Counting domain states when the lattice relaxes: Cu₃Au

Coset counting assumes that ordering leaves the lattice unstrained, so that the space group F of the ordered phase is a subgroup of the parent space group G. We call this the clamping assumption.

Where the assumption enters

Two operations g and g′ of G turn an ordered structure into the same domain state when g⁻¹g′ lies in F, and into different states otherwise. The number of states is therefore the number of cosets gF, the index n = [G:F].

Let T denote a translation group, |P| the order of a point group and V a primitive cell volume. Counting the cosets of T_F in G in two ways gives

[G:T_F] = [G:F]·|P_F| = |P_G|·[T_G:T_F].

Clamping enters here: T_F must be a sublattice of T_G. An ordered cell then holds a whole number of parent cells, [T_G:T_F] = V_F/V_G, and

n = (|P_G|/|P_F|)·(V_F/V_G).   (1)

The first factor counts orientation states, the second the antiphase states of each orientation.

A tensor whose stabiliser S (the operations of P_G that leave it unchanged) lies between P_F and P_G takes |P_G|/|S| distinct values. For spontaneous strain, the Aizu species is non-ferroelastic if S = P_G. Otherwise it is fully ferroelastic if S = P_F and partially ferroelastic if S is larger. Polarisation classifies ferroelectric species in the same way.

The clamped count

Take a randomly occupied face-centred cubic parent (Fm-3m) with cube edge a_G, ordering into the L1₂ structure (Pm-3m) of Cu₃Au. Both point groups have order 48, while V_G = a_G³/4 and V_F = a_G³. Equation (1) gives n = 1 × 4. Since P_F = P_G, the species is non-ferroelastic and non-ferroelectric.

Label each site by its position (x, y, z) in the unstrained lattice and write its gold occupancy as

p = ¼[1 + η₁cos(2πx/a_G) + η₂cos(2πy/a_G) + η₃cos(2πz/a_G)].

The four states are (η₁, η₂, η₃) = η(1, 1, 1), η(1, −1, −1), η(−1, 1, −1) and η(−1, −1, 1). At full order, η = 1, each puts all the gold on one of the four simple cubic sublattices.

Dropping the assumption

Allow a small uniform strain ε with dilatation θ = ε_xx + ε_yy + ε_zz. Assume a stress-free, linearly elastic, stable cubic crystal at fixed η, and keep the coupling that is linear in strain and of lowest order in the ηᵢ.

Symmetry fixes its form. A face-centring translation reverses two of the ηᵢ and leaves ε unchanged, which excludes terms in ηᵢ and in ηᵢηⱼ with i ≠ j. The mirror x → −x preserves every ηᵢ but reverses ε_xy and ε_xz; together with the other cube mirrors it excludes the shear components. Permuting the axes leaves two invariants:

f_c = λθη² + μ Σᵢ (εᵢᵢ − θ/3)ηᵢ²,

where η² = (η₁² + η₂² + η₃²)/3, and λ and μ are coupling constants. In all four states the ηᵢ² are equal, so the μ term vanishes and nothing drives a change of shape. The strain-dependent free energy per unit parent volume is

f = ½Bθ² + λθη²,

with bulk modulus B = (C₁₁ + 2C₁₂)/3. Setting df/dθ = 0 gives

θ = −λη²/B,   f_min = −λ²η⁴/(2B).   (2)

The cube edge becomes a_F = a_G(1 + e), with e = θ/3. Inserting the relaxed volume into (1) now gives an apparent count

n_app = 4(1 + e)³ ≈ 4(1 + θ) = 4 − 4λη²/B,   (3)

to first order in strain.

The true count is unchanged. All four states acquire the same strain and energy, and an isotropic strain is invariant under every operation of G. The stabiliser of order and strain together is still F, so n = 4, and the species stays non-ferroelastic. Equation (1) is repaired by dividing out the volume change:

n = (|P_G|/|P_F|)·V_F/[V_G·det(1 + ε)].   (4)

Relaxation does destroy the common frame in which the states were labelled. In laboratory coordinates the ordering wave is cos(2πx/a_F). Its phase relative to cos(2πx/a_G) is

2πx(1/a_F − 1/a_G) = −2πex/a_F,

which reaches magnitude π at

L = a_F/(2|e|).   (5)

Read against the unstrained parent lattice, a single perfect domain is thus η(1, 1, 1) near the origin and η(−1, −1, 1) near (L, L, 0), with no antiphase boundary in between.

Size of the correction

For ordered Cu₃Au we use a_F = 3.75 Å and B = 151.83 GPa (compiled values, Nepal 2019; temperature not stated). We take η = 1 and an assumed coupling λ = 1 GPa, so the following results belong to this model.

Dilatation: θ = −0.659 %
Linear strain: e = −0.220 %
Energy released per atom, |f_min|·a_G³/4: 0.273 meV
Apparent count: n_app = 3.974
Slip length: L = 85.4 nm

The first correction to (1) is −0.026 states. Its magnitude is below ½, so rounding recovers the four antiphase states. For labelling domains against the parent lattice, clamping requires a region much smaller than L: along a cube axis of a metal line 50 nm long, the phase drift already reaches 0.59π.

The phase slip behind (5) makes a single perfect domain, read against the parent lattice, show an apparent η₁ = η cos(πx/L), plotted here for η = 1 and the above a_F and B. In a clamped lattice it stays constant, whereas for λ = 1 GPa it changes sign within the 50 nm line and is fully reversed at L = 85.4 nm. Halving the coupling doubles the distance needed for the reversal.

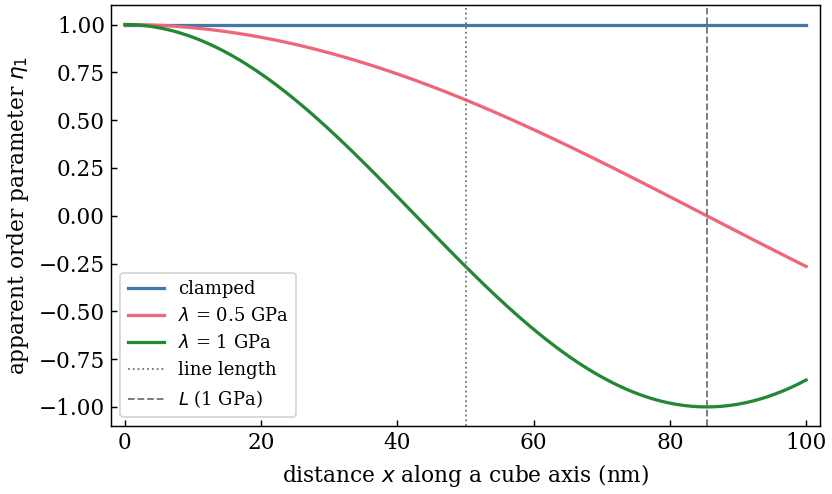

